# Where a metal's surface lies for an electron in silicon

The figure has two panels, one above the other. Both show the first 7 nm of silicon beside a flat metal contact, with the distance $x$ from the interface running to the right. The curves come from a continuum model of an ideal contact with no charge trapped at the interface. Orange stands for a perfect metal, which lets no field in. Blue stands for a metal that a field enters, dying away over a screening length $\lambda=0.05$ nm.

**Upper panel: two forces.** The vertical axis gives the size of the force on an electron, from 0 to 14 meV/nm.

- A black dashed line runs level at about 4.1. This is the push away from the metal, due to the field of the charged donors in the silicon.
- Two solid curves fall steeply from the upper left and flatten towards the right, ending below 1. They show the image pull: the electron draws opposite charge to the metal surface and is attracted by it. The blue curve lies below the orange one at every distance where both are drawn.
- Each solid curve crosses the dashed line once. A blue square marks one crossing, near 2.15 nm, and an orange circle the other, near 2.73 nm. There, pull and push balance.

**Lower panel: the energies.** The vertical axis gives the electron's energy in meV. Its zero is $\Phi_M-\chi$, the metal's work function minus silicon's electron affinity, which is the barrier height in the simplest theory.

- Two parallel dashed lines slope down to the right, showing the effect of the field alone. The orange one starts at 0, the blue one at about −2.4. That offset is the energy drop inside the real metal.
- Two solid curves include the image attraction. Each rises from the left, rounds over and descends. They cross between their two maxima.
- Dotted vertical lines run through both panels, placing each maximum directly below its force balance. The two maxima are equally high.

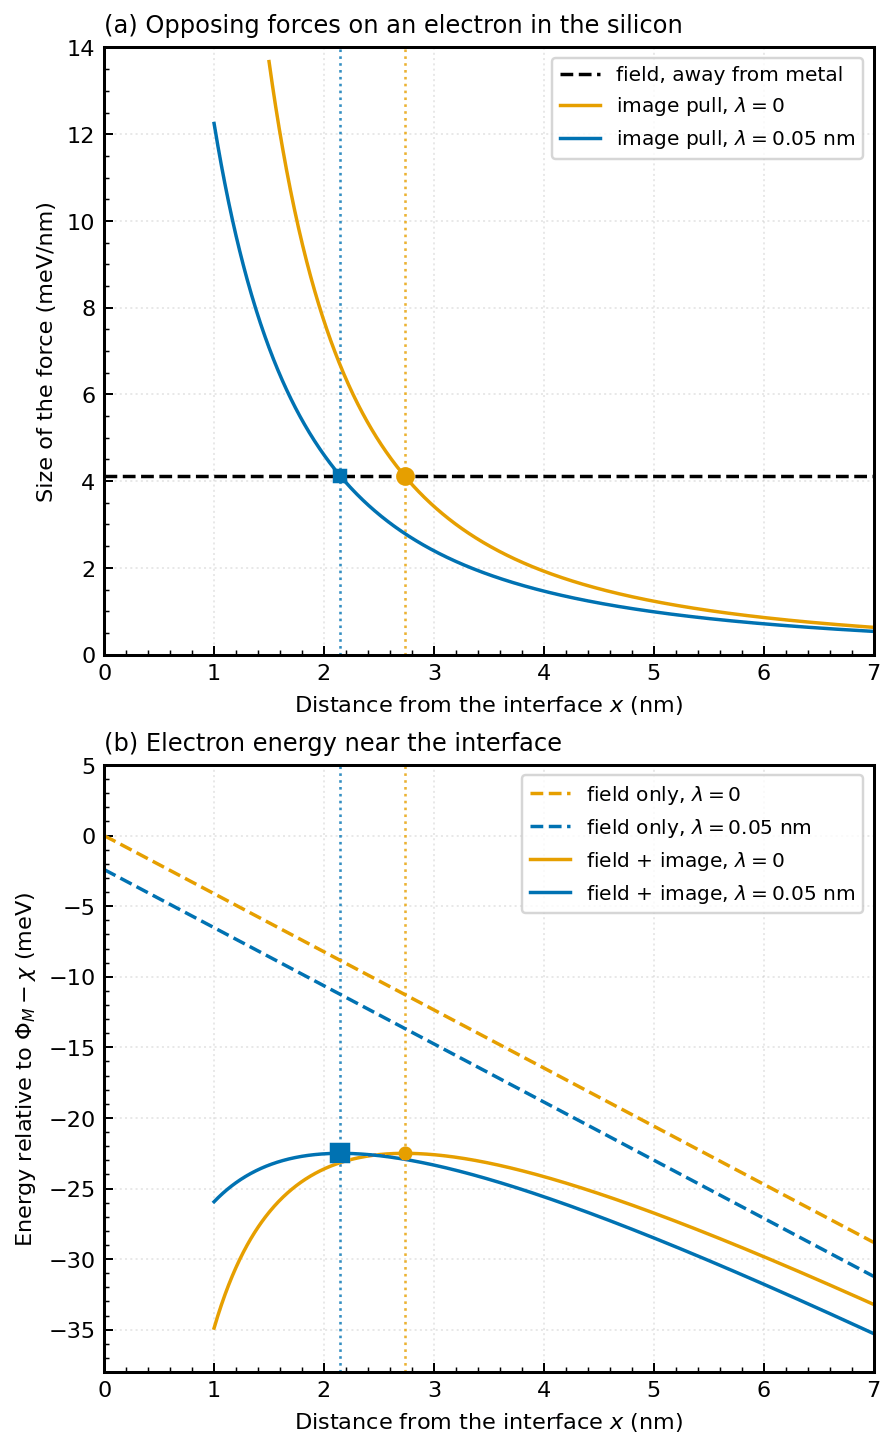

## What it means

**A balance of forces makes a barrier top.** Force is the slope of the energy, so where the two forces cancel, the energy curve is level. Closer in, the pull wins and the electron is drawn to the metal. Farther out, the push wins and drives it into the silicon.

**The real metal acts like a perfect one set farther back.** Follow the blue dashed line in the lower panel backwards, past the interface, until it reaches zero energy. It has 2.4 meV to climb at 4.1 meV/nm, which takes

$$\frac{2.4}{4.1}\approx0.59\ \text{nm}.$$

The spacing of the dotted lines is the same within reading accuracy. One shift to the left turns each orange curve into its blue partner, in both panels.

**The shift is much larger than the screening length.** Silicon's relative permittivity is $\kappa=11.7$, and the metal's background value is taken as 1. With no charge at the interface, the field just inside the metal is therefore 11.7 times as strong as in the silicon. A drop that takes $\lambda$ at the metal's steep slope needs $\kappa\lambda=11.7\times0.05=0.585$ nm at the silicon's gentle one. This replacement works only for electrons well beyond that distance from the interface, and the solid energy curves accordingly begin at 1 nm.

**The barrier top moves sideways, not down.** Let $d$ be the distance from the set-back surface. The image force varies as $1/d^2$ and the image energy as $-1/d$, so the size of the energy equals force times $d$. At the top the image force equals the field's push, so both contribute the same energy:

$$4.1\times(2.15+0.59)\approx11\ \text{meV}.$$

You can check this on the blue dotted line in the lower panel: the drop from zero to the dashed line equals the drop from there to the solid maximum. For the perfect metal $d$ is simply 2.73 nm, the same distance, so its maximum has the same height.

The 2.4 meV drop in the metal is therefore not an extra lowering of the barrier top. Letting the field into the metal lowers the whole dashed line by that amount, but the weaker image pull puts the top 0.59 nm nearer the interface, where the line is higher by just as much.